MAXIMUM THROUGHPUT OF DIGITAL ETCHING WITH LOGARITHMIC OXIDATION

One cycle of digital etching consists of an oxidation of duration t, followed by oxide removal and rinsing. Removal and rinsing together take the overhead time tₒ. The eight problems below find the oxidation time that gives the greatest average removal rate, and then turn it into a recipe for thinning InGaSb fins.

Conventions

s is the thickness of semiconductor consumed in one oxidation, measured normal to one surface. It is not the thickness of the oxide.
ln is the natural logarithm and e is its base.
The subscript m marks a quantity at the greatest average rate.
A prime marks a derivative with respect to t.

Premises of the model

(a) Oxide removal dissolves all of the oxide and none of the semiconductor.
(b) No oxide forms during the overhead, so every oxidation starts from the same bare surface.
(c) The surface is flat, and the oxidation constants and tₒ are the same in every cycle.
(d) tₒ is positive and does not depend on t.

PROBLEM 1. The oxidation law

The oxidation rate falls exponentially with the depth already consumed:

ds/dt = k exp(−s/s₀), with s = 0 at t = 0.

Here k is the initial rate and s₀ is a constant length. Find s(t), the time needed for a given depth, and the rate at time t.

Solution

Separate the variables and integrate from the bare surface:

∫₀ˢ exp(y/s₀) dy = k t
s₀ [exp(s/s₀) − 1] = k t.

Define the time constant τ = s₀/k. Then

t = τ [exp(s/s₀) − 1]   (1)

and, solved for the depth,

s(t) = s₀ ln(1 + t/τ).   (2)

The derivative of (2) is the instantaneous rate:

s′(t) = s₀/(t + τ).   (3)

At t = 0 this is s₀/τ = k, as it must be. At t = τ the rate has dropped to half its initial value. Each further depth s₀ multiplies t + τ by e, so equal steps in depth take longer and longer. The depth has no upper limit in this model: the oxidation slows down but does not stop. The oxidation time therefore has to be chosen, and the next problem supplies the quantity to be maximised.

PROBLEM 2. The average removal rate

Write the removal rate averaged over N equal cycles. Show that it has a maximum at some finite, positive t, and show what happens to this maximum when the overhead is absent.

Solution

By premises (a) to (c), N cycles remove the depth N s(t) in the time N (t + tₒ). The number of cycles cancels:

R(t) = s(t)/(t + tₒ) = s₀ ln(1 + t/τ)/(t + tₒ).   (4)

At t = 0 the numerator is zero and the denominator is tₒ > 0, so R(0) = 0.

For long times, use ln(1 + x) ≤ √x for x ≥ 0. Both sides vanish at x = 0, and for x > 0 the slope 1/(1 + x) is at most 1/(2√x), because 1 + x − 2√x = (1 − √x)² ≥ 0. Hence

R(t) ≤ s₀ √(t/τ)/t = s₀/√(τ t),

which tends to zero as t grows. R is continuous, positive for t > 0, and tends to zero at both ends. It therefore reaches its greatest value at a finite, positive t.

Without overhead, (4) would read R = (s₀/τ) ln(1 + x)/x with x = t/τ. The derivative of ln(1 + x)/x has the sign of x/(1 + x) − ln(1 + x). This difference is zero at x = 0 and has the slope −x/(1 + x)², so it is negative for x > 0. The average rate would then fall from the start, and the shortest oxidation would be the fastest. The overhead is what moves the optimum to a positive time.

PROBLEM 3. The condition for the optimum

Find the equation for the oxidation time tₘ at which R is greatest. Show that it has one solution.

Solution

Differentiate (4) with the quotient rule:

R′(t) = s₀ [(t + tₒ)/(t + τ) − ln(1 + t/τ)]/(t + tₒ)².

Collect the bracket over the common denominator t + τ and define

g(t) = (t + τ) ln(1 + t/τ) − t − tₒ.

This gives

R′(t) = −s₀ g(t)/[(t + τ)(t + tₒ)²].   (5)

The denominator is positive, so R rises where g < 0 and falls where g > 0. The function g starts at g(0) = −tₒ < 0. Its derivative is

g′(t) = ln(1 + t/τ) + 1 − 1 = ln(1 + t/τ),

which is positive for t > 0 and increases with t. So g rises without bound and crosses zero once. At that crossing R changes from rising to falling, and the crossing is the maximum over all t ≥ 0. The condition g(tₘ) = 0 reads

tₘ + tₒ = (tₘ + τ) ln(1 + tₘ/τ).   (6)

The length s₀ has dropped out. Two processes with the same τ and the same overhead have the same best oxidation time, even if one consumes twice the depth of the other.

PROBLEM 4. The maximum rate

Find R(tₘ). Then state a rule for when to end the oxidation that uses rates alone.

Solution

Replace the denominator of (4) by the right-hand side of (6). The logarithm cancels:

Rₘ = s₀ ln(1 + tₘ/τ)/[(tₘ + τ) ln(1 + tₘ/τ)] = s₀/(tₘ + τ).   (7)

By (3), this is also the instantaneous oxidation rate at tₘ. The equality follows directly from the quotient rule in the form

R′(t) = [s′(t) − R(t)]/(t + tₒ).

While the oxidation runs faster than the cycle average, more oxidation time raises the average. Once it runs slower, more time lowers the average. The rule is: end the oxidation when its instantaneous rate has fallen to the average rate of the whole cycle.

The expression s₀/(t + τ) must be used with care. At any t it is the instantaneous rate. It equals the average rate at t = tₘ and at no other time, because R′ has a single zero. For t < tₘ it overstates the average, and for t > tₘ it understates it.

Where does the oxidation rate meet the cycle average when the overhead changes? The plot shows the instantaneous rate (3), which does not depend on the overhead, and the average rate (4) for tₒ/τ = 0.1, 1 and 10, all in units of s₀/τ. The instantaneous rate crosses each average curve at its maximum, and a longer overhead moves this crossing to a longer oxidation time and a lower rate.

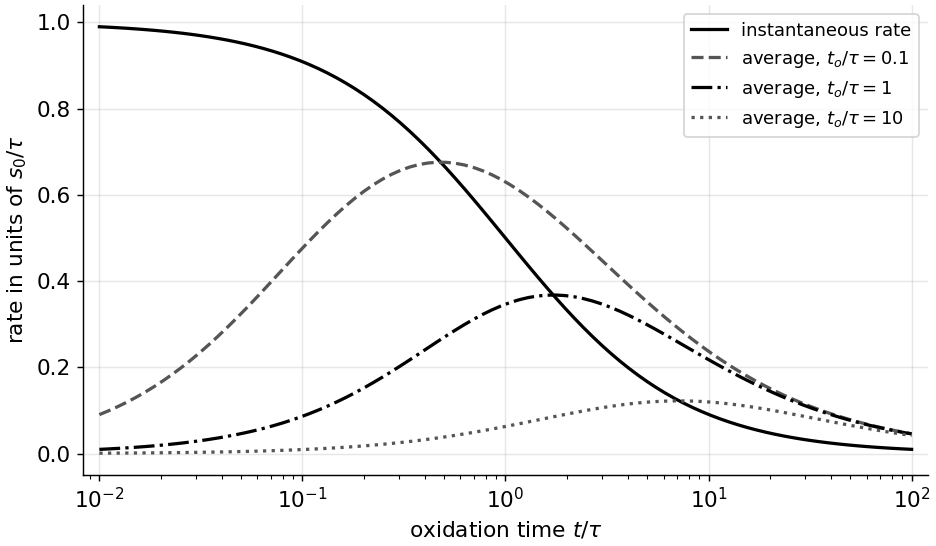

PROBLEM 5. A closed form

Solve (6) for tₘ with the Lambert function W, which is defined by W(z) exp(W(z)) = z. Give the depth per cycle and the maximum rate, and find tₘ for small overhead.

Solution

Use the ratios a = tₒ/τ and u = 1 + tₘ/τ. Division of (6) by τ gives

u − 1 + a = u ln u, or u (ln u − 1) = a − 1.

Set w = ln u − 1, so that u = e·exp(w). Then

w exp(w) = (a − 1)/e.

Because u > 1, w is greater than −1, which selects the principal branch of W. With

L = ln u = 1 + W((a − 1)/e)   (8)

the results are

tₘ = τ (exp(L) − 1),   sₘ = s₀ L,   Rₘ = (s₀/τ) exp(−L).   (9)

For a = 1, that is, overhead equal to τ, W(0) = 0 and L = 1. The best cycle then consumes the depth s₀. On the principal branch W increases with its argument, so a longer overhead calls for a longer oxidation and a greater depth per cycle, and it lowers the maximum rate. Equations (8) and (9) give:

tₒ/τ | tₘ/τ | sₘ/s₀ | Rₘτ/s₀
0.1 | 0.479 | 0.392 | 0.676
1 | 1.72 | 1 | 0.368
10 | 7.17 | 2.10 | 0.122
100 | 36.7 | 3.63 | 0.0266

For small a, put x = tₘ/τ and expand the condition (1 + x) ln(1 + x) − x = a:

x²/2 − x³/6 + … = a.

The first term gives x = √(2a). To find the next term, insert x = √(2a) + c a. The terms of order a√(2a) are c a√(2a) from x²/2 and −a√(2a)/3 from −x³/6. They cancel for c = 1/3. Hence, up to terms of higher order in a,

tₘ ≈ √(2 τ tₒ) + tₒ/3.

In this limit the best oxidation time scales with the square root of the overhead.

PROBLEM 6. The price of a timing error and of overhead

(i) The oxidation lasts tₘ + δ instead of tₘ. Find the relative loss in average rate to second order in δ.
(ii) The overhead is shortened by a small time Δ and the oxidation time is optimised again. Find the relative gain to first order in Δ.

Solution

(i) Differentiate (5) at tₘ. Because g(tₘ) = 0, the term with g′(tₘ) = L is the one that remains:

R″(tₘ) = −s₀ L/[(tₘ + τ)(tₘ + tₒ)²].

Insert tₘ + tₒ = (tₘ + τ) L from (6) and divide by (7):

R″(tₘ)/Rₘ = −1/[L (tₘ + τ)²].

The first derivative vanishes at tₘ, so the Taylor series gives

1 − R/Rₘ ≈ δ²/[2 L (tₘ + τ)²].   (10)

(ii) Let tₒ change in (6). Since g′(tₘ) = L, the root moves according to

dtₘ/dtₒ = 1/L.

The derivative of (7) is then

dRₘ/dtₒ = −[s₀/(tₘ + τ)²]/L = −Rₘ/[(tₘ + τ) L] = −Rₘ/(tₘ + tₒ).

A shortening by Δ therefore raises the maximum rate by the fraction

Δ/(tₘ + tₒ),   (11)

which is the saved time divided by the cycle time. A small timing error costs rate in second order, while a small saving in overhead gains rate in first order.

PROBLEM 7. A prescribed total depth

A surface must recede by the total depth D. The number of cycles N must be a whole number, and every cycle includes its overhead. Find the recipe with the shortest total time.

Solution

First fix N and ask how to divide D among the cycles. By (1), a cycle of depth sᵢ takes tₒ + τ [exp(sᵢ/s₀) − 1]. Take two cycles with p = s₁/s₀ and q = s₂/s₀, and replace both depths by their mean. The total depth stays the same, and the time saved is τ times

exp(p) + exp(q) − 2 exp((p + q)/2) = [exp(p/2) − exp(q/2)]².

This is positive unless p = q, so any unequal division can be improved. A shortest division exists, because the total time is a continuous function on the closed and bounded set of nonnegative depths with sum D. It must therefore be the equal division, sᵢ = D/N. The total time is

T(N) = N {tₒ + τ [exp(D/(N s₀)) − 1]}.   (12)

Now treat N as a continuous positive variable and write y = D/(N s₀). Then

dT/dN = tₒ − τ + τ (1 − y) exp(y),
d²T/dN² = τ y² exp(y)/N > 0.

T is convex and has its minimum where (y − 1) exp(y) = tₒ/τ − 1. This is the equation for ln u in Problem 5, so y = L and

Nₘ = D/(s₀ L) = D/sₘ,   T(Nₘ) = D/Rₘ.   (13)

If N could take any positive value, the shortest time for a given depth would thus be reached with the same oxidation time tₘ that gives the greatest average rate. If Nₘ is not whole, convexity leaves two candidates: the whole numbers directly below and above it. Calculate (12) for both and take the smaller. If Nₘ < 1, one cycle is best. With N chosen, the oxidation time follows from (1) with s = D/N. It differs from tₘ whenever Nₘ is not whole, and the total time is then longer than D/Rₘ.

PROBLEM 8. Thinning InGaSb fins

InGaSb fins are to be narrowed from 20 nm to 10 nm. A nonaqueous solution oxidises the sidewalls and an acid removes the oxide. The acid step takes 15 s, and rinsing with transfers takes 30 s per cycle. A mask protects the top of each fin, and both sidewalls oxidise alike and independently. The model uses the assumed constants s₀ = 0.6 nm and τ = 3 s, together with premises (a) to (d). The results below are those of this model, not measured properties of InGaSb.

(i) Find the best oxidation time, the depth per cycle and the maximum average rate.
(ii) Find the whole-number recipe for the required width.
(iii) Find the effect on the average rate of a timing error of 5 s, and of an overhead shortened by 5 s.

Solution

(i) The overhead is tₒ = 45 s, so a = tₒ/τ = 15. Equation (8) gives L = 2.34, and (9) gives

tₘ = 28.3 s,   sₘ = 1.41 nm per sidewall.

As a check of (6), the left-hand side tₘ + tₒ is 73.3 s, and the right-hand side (tₘ + τ) ln(1 + tₘ/τ) is 73.3 s. The maximum average rate is

Rₘ = s₀/(tₘ + τ) = 0.0192 nm/s per sidewall.

Two sidewalls recede, so the fin width shrinks at twice this rate, 0.0384 nm/s.

(ii) Each sidewall must recede by half the change in width, D = 5 nm. From (13), Nₘ = 3.56, which lies between 3 and 4. Equation (12) gives for the two candidates:

N | oxidation per cycle (s) | total time (s)
3 | 45.2 | 271
4 | 21.1 | 264

Four cycles are faster. The recipe is four times: oxidise for 21.1 s, remove the oxide in acid, rinse. Each cycle narrows the fin by 2.50 nm. The total time exceeds the bound D/Rₘ = 260 s by 1.5 %.

Four cycles with the unadjusted time tₘ would leave a width of 8.75 nm, which is below the target. The time tₘ maximises the rate, and the target width then fixes the actual oxidation time.

(iii) The exact expression (4) gives these losses in average rate relative to Rₘ:

oxidation too long by 5 s: 0.46 %
oxidation too short by 5 s: 0.66 %

The second-order estimate (10) gives 0.55 % for both, which lies between the two exact values. These are losses in rate. The width also changes with the oxidation time, through (2), so the recipe in (ii) still needs its own time to reach the target.

If the overhead is shortened by 5 s and tₘ is recalculated from (8) and (9), the best oxidation time becomes 26.1 s and the maximum rate rises by 7.4 %. The first-order estimate (11) gives 6.8 %. In this model, 5 s saved on acid, rinse or transfer changes the rate more than an error of 5 s in the oxidation time.